# Averaging away a rough wall's noise

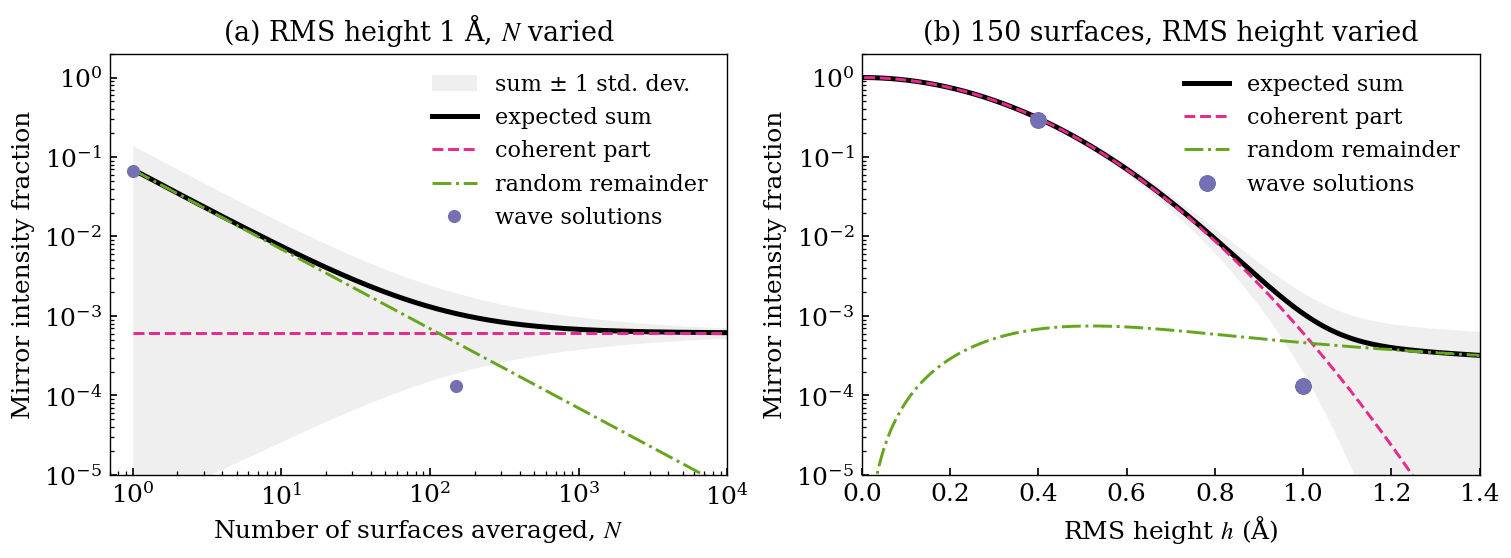

Electrons in a free-electron model of copper hit random hard walls head-on. Each wall has one lateral dimension, is 200 Å long and has Gaussian heights. The method averages the complex mirror amplitudes of $N$ walls, then squares the result. The curves are statistical predictions; the dots use wave solutions for 150 walls.

## What averaging removes

**1. Why average before squaring?**

Follow the green line in (a): ten times more walls lower it tenfold. Randomly phased amplitudes average down as $1/\sqrt N$, so their intensity falls as $1/N$. The magenta part has the same phase on every wall and stays. Squaring first leaves green at its one-wall height: the left dot in (a) is the mean of 150 squared amplitudes.

**2. With 150 walls, why is $h=0.4$ Å a sharper test than 1 Å?**

In (b), compare magenta with green at 0.4 Å: roughly $0.3/(7\times10^{-4})\approx430$. At 1 Å they are nearly equal. To regain that ratio there, multiply the $N$ at the crossing in (a) by 430. The answer, about $5\times10^4$ walls, lies beyond the axis.

## What scatter remains

**3. Does the low dot at $h=1$ Å contradict the prediction?**

No. Find it against the grey band: it sits just below the lower edge, so it is only slightly more than one standard deviation from the expected sum. One such deviation is unremarkable, but this dot cannot fix the coherent value either.

**4. Choose $N$ in (a) so that green is one tenth of magenta. Is the result now good to 10%?**

Only its average offset is. The grey band there still spans more than a factor of two. Write the averaged amplitude as $A+\delta$, with $A$ coherent and $\delta$ random. Its square contains the interference term $2A\delta$, which averages to zero but scatters from one set of walls to another. Here $|\delta|^2$ averages $0.1A^2$, about half of it in phase with $A$, so the relative scatter is about $2\sqrt{0.05}\approx45\%$. At large $N$, the offset shrinks as $1/N$, the scatter only as $1/\sqrt N$.